FINITE-TEMPERATURE FINITE-SIZE CORRECTION OF THE INTERACTION ENERGY

1. Conventions and premises

Hartree atomic units are used: ħ = mₑ = e = 4πε₀ = 1. The inverse temperature β is in inverse Hartree. N electrons occupy a cubic cell of side L and volume Ω = L³, with density n = N/Ω, a uniform neutralising background and periodic boundary conditions. The density parameter r_s is defined by 4πr_s³/3 = 1/n. The allowed wave vectors are k = 2πm/L, with m a vector of integers. Further,

v_k = 4π/k²,  ρ_k = Σ_j exp(−ik·r_j),  S_N(k) = ⟨ρ_k ρ_−k⟩/N.

The brackets denote the canonical average over antisymmetric states. In the path integral this is a ratio of two sums over permutations, each term carrying the sign of its permutation. The product ρ_k ρ_−k is diagonal in the positions, so it is evaluated on a single imaginary-time slice. Fermi statistics enters the derivation through S_N alone.

Let v_N be the interaction energy per electron in the cell, and v_∞ its value in the infinite system at the same n and β. The correction sought is Δv = v_∞ − v_N, to be added to v_N. The premises are these.

(P1) At every nonzero allowed k, S_N(k) equals the structure factor S(k) of the infinite system, which is isotropic.

(P2) As k → 0, the density fluctuations of the infinite system have their whole weight of order k² in one mode of frequency ω₀ > 0, and a static external charge is perfectly screened.

(P3) The function f(k) = v_k S(k) has two continuous derivatives everywhere and four away from k = 0. Near k = 0 its third derivatives are bounded and its fourth derivatives grow at most as 1/k. At large k its derivatives of order m ≤ 4 are bounded by a constant times k^(−2−m), and |S(k) − 1| is bounded by a constant times 1/k².

2. Interaction energy of the periodic cell

The potential of a unit point charge, its periodic images and the neutralising background, with zero cell average, is

ψ(r) = (1/Ω) Σ_{k≠0} v_k exp(ik·r).

Each electron also interacts with its own images and their background. That potential is the Madelung constant ξ = lim_{r→0} [ψ(r) − 1/r], and it enters the energy with a factor 1/2. Hence

V = (1/2) Σ_{i≠j} ψ(r_i − r_j) + Nξ/2.

Since Σ_{i≠j} exp[ik·(r_i − r_j)] = ρ_k ρ_−k − N, the average per electron is

v_N = (1/2) (1/Ω) Σ_{k≠0} v_k [S_N(k) − 1] + ξ/2.  (1)

To write ξ in reciprocal space, average ψ(r) − 1/r over the normalised Gaussian (4πε)^(−3/2) exp(−r²/4ε). As ε → 0 the Gaussian contracts to the origin, where the averaged function is continuous with value ξ. The average multiplies each Fourier component by exp(−εk²), and 1/r has the transform v_k. Therefore

ξ = lim_{ε→0} { (1/Ω) Σ_{k≠0} v_k e^(−εk²) − ∫ d³k/(2π)³ v_k e^(−εk²) }.  (2)

3. The Madelung term cancels the self-terms

In the infinite system the sum becomes an integral and the images recede, so that

v_∞ = (1/2) ∫ d³k/(2π)³ v_k [S(k) − 1].

By (P3) this integral converges absolutely, as does the sum in (1). A factor exp(−εk²) may thus be inserted in both and removed at the end. Substitute (2) in (1) and use (P1). The sum over −v_k in (1) cancels the sum in ξ, which leaves

v_N = (1/2) lim_{ε→0} { (1/Ω) Σ_{k≠0} f(k) e^(−εk²) − ∫ d³k/(2π)³ v_k e^(−εk²) }.

The last integral also occurs in v_∞. It drops out of the difference:

Δv = (1/2) lim_{ε→0} { ∫ d³k/(2π)³ f_ε(k) − (1/Ω) Σ_{k≠0} f_ε(k) },  f_ε(k) = f(k) e^(−εk²).  (3)

The error is thus the quadrature error of f on the grid, including the missing point k = 0.

4. The missing point gives the leading term

Define F_ε(R) = ∫ d³k/(2π)³ f_ε(k) exp(ik·R). The Poisson summation formula over all allowed k, zero included, reads

(1/Ω) Σ_k f_ε(k) = Σ_R F_ε(R),

where R runs over L times all integer vectors. The term R = 0 is the integral in (3). Moving the point k = 0 to the other side gives

∫ d³k/(2π)³ f_ε(k) − (1/Ω) Σ_{k≠0} f_ε(k) = f(0)/Ω − Σ_{R≠0} F_ε(R).  (4)

The image terms are bounded as follows. Four integrations by parts give

R⁴ F_ε(R) = ∫ d³k/(2π)³ [∇²∇² f_ε(k)] exp(ik·R).

The surface terms vanish: on a small sphere around k = 0 the derivatives involved are bounded while the area tends to zero, and at large k the Gaussian removes them. The fourth derivatives of f are integrable, since they grow at most as 1/k near the origin and fall as k^(−6) at large k. Terms in which a derivative acts on the Gaussian carry powers of ε, and by the bounds in (P3) their integrals vanish as ε → 0. Hence |F(R)| ≤ C/R⁴, with C independent of L, and

|Σ_{R≠0} F(R)| ≤ (C/L⁴) Σ_{m≠0} 1/|m|⁴.

The sum over m converges in three dimensions. At fixed density and temperature, the images therefore contribute at most of order N^(−4/3), against order 1/N for f(0)/Ω. So

Δv = (1/2) f(0)/Ω + O(N^(−4/3)).  (5)

5. The structure factor at small k

Let S(k,ω) be the dynamic structure factor, normalised by ∫ dω S(k,ω) = S(k), with ω > 0 for energy absorbed by the electrons. By (P2), to order k²,

S(k,ω) = A δ(ω − ω₀) + B δ(ω + ω₀).

Three relations fix A, B and ω₀.

Detailed balance in thermal equilibrium, for a system with inversion symmetry, states S(k,−ω) = e^(−βω) S(k,ω). Hence B = A e^(−βω₀).

The f-sum rule holds for interactions that depend on positions alone. It states ∫ dω ω S(k,ω) = k²/2, so that

ω₀(A − B) = k²/2.  (6)

The static density response χ(k), defined by δn(k) = χ(k) φ(k) for a weak external potential energy φ, follows from the fluctuation–dissipation theorem:

χ(k) = −n ∫ dω [S(k,ω) − S(k,−ω)]/ω = −2n(A − B)/ω₀.

An external density ρ_ext of charges equal to the electron charge produces φ = v_k ρ_ext. Perfect screening requires δn + ρ_ext → 0 as k → 0, hence v_k χ(k) → −1 and χ(k) → −k²/4π. This gives

(A − B)/ω₀ = k²/(8πn).  (7)

Dividing (6) by (7) yields ω₀² = 4πn. The mode frequency is the plasma frequency,

ω_p = √(4πn) = √(3/r_s³).

From detailed balance, (A + B)/(A − B) = (1 + e^(−βω_p))/(1 − e^(−βω_p)) = coth(βω_p/2). With (6),

S(k) = A + B = [k²/(2ω_p)] coth(βω_p/2) as k → 0.  (8)

6. Result

Multiplying (8) by v_k gives f(0) = (2π/ω_p) coth(βω_p/2). Inserted in (5), this yields the leading term [π/(ω_p Ω)] coth(βω_p/2). Since ω_p² = 4πN/Ω, one has 1/Ω = ω_p²/(4πN), and

Δv = [ω_p/(4N)] coth(βω_p/2) + O(N^(−4/3)).  (9)

The leading correction is positive, so v_N lies below v_∞ at large N. For the whole cell the leading term NΔv does not depend on N. In the ground-state limit β → ∞ at fixed N, the hyperbolic cotangent tends to 1 and the leading term to ω_p/(4N). For βω_p → 0 it tends to 1/(2Nβ).

The leading term stays close to its ground-state value at low temperature, then rises and approaches the high-temperature line from above. It is plotted in units of ω_p/N against 1/(βω_p), so that one curve serves all densities and particle numbers. The two limits cross at βω_p = 2, where the full leading term lies 31 percent above both.

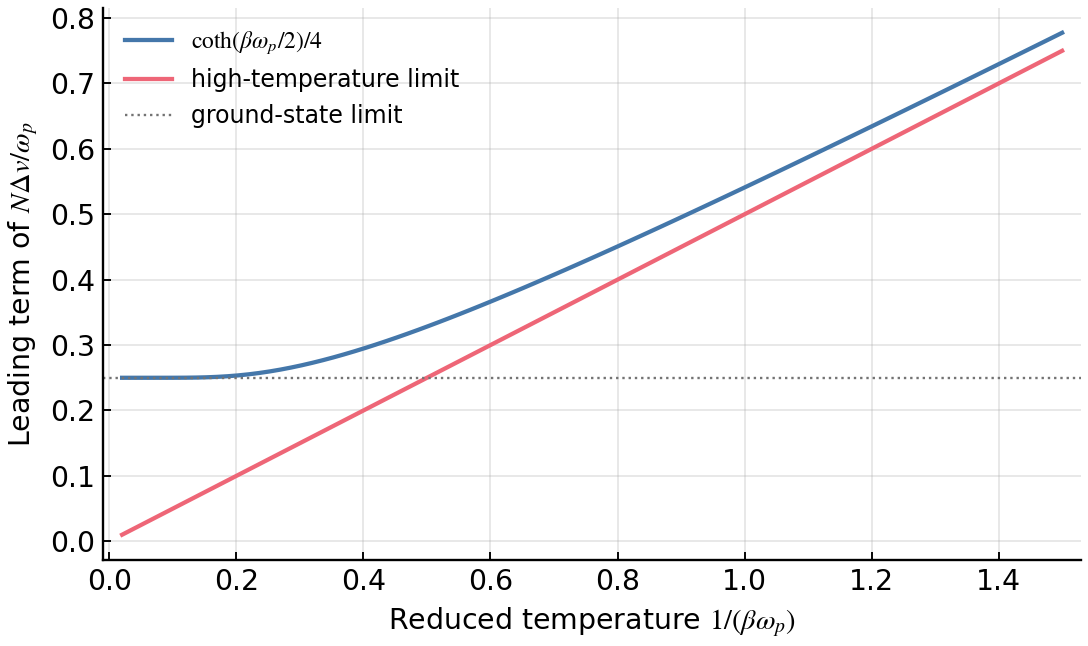

The derivation requires S(k)/k² to be smooth on the scale of the grid spacing 2π/L. An explicit structure factor makes this requirement quantitative. Take the model

S_m(k) = k²/(k² + κ²),  κ² = 2ω_p tanh(βω_p/2),

which has the small-k form (8) and tends to 1 at large k. Then f(k) = 4π/(k² + κ²), whose transform is F(R) = e^(−κR)/R. By (4), the leading term is reduced by the fraction

η = [(κL)²/4π] Σ_{m≠0} exp(−κL|m|)/|m|.  (10)

At κL = 2π the smallest nonzero wave vector equals κ. There S_m = 1/2, whereas the quadratic form gives 1, yet η is 3.9 percent. In this model the correction thus remains accurate to that fraction although the smallest wave vector lies outside the quadratic range of S.

7. Numerical illustration

Consider a uniform electron gas with the given density parameter r_s = 3.93, and take N = 54 electrons in the ground-state limit. The cell side is L = r_s(4πN/3)^(1/3) = 23.9 bohr, and the plasma frequency is ω_p = √(3/r_s³) = 0.222 Hartree. Equation (9) gives

Δv = ω_p/(4N) = 1.03 millihartree = 28.0 meV per electron.

The model S_m tests this value against the full expression (1). Here κ = √(2ω_p) = 0.667 bohr⁻¹ and κL = 16.0. The infinite-system integral is

v_∞ = −(κ²/π) ∫₀^∞ dk/(k² + κ²) = −κ/2 = -0.333404 Hartree.

For the cell, evaluating (2) gives ξL = −2.8373, and the lattice sum in (1) then gives v_N = -0.334433 Hartree. The difference v_∞ − v_N is 1.03 millihartree. By (10) it falls short of ω_p/(4N) by the fraction η = 1.4 × 10⁻⁵. These last energies belong to the model S_m; the correction ω_p/(4N) itself follows from the premises (P1) to (P3) for the electron gas at the given density.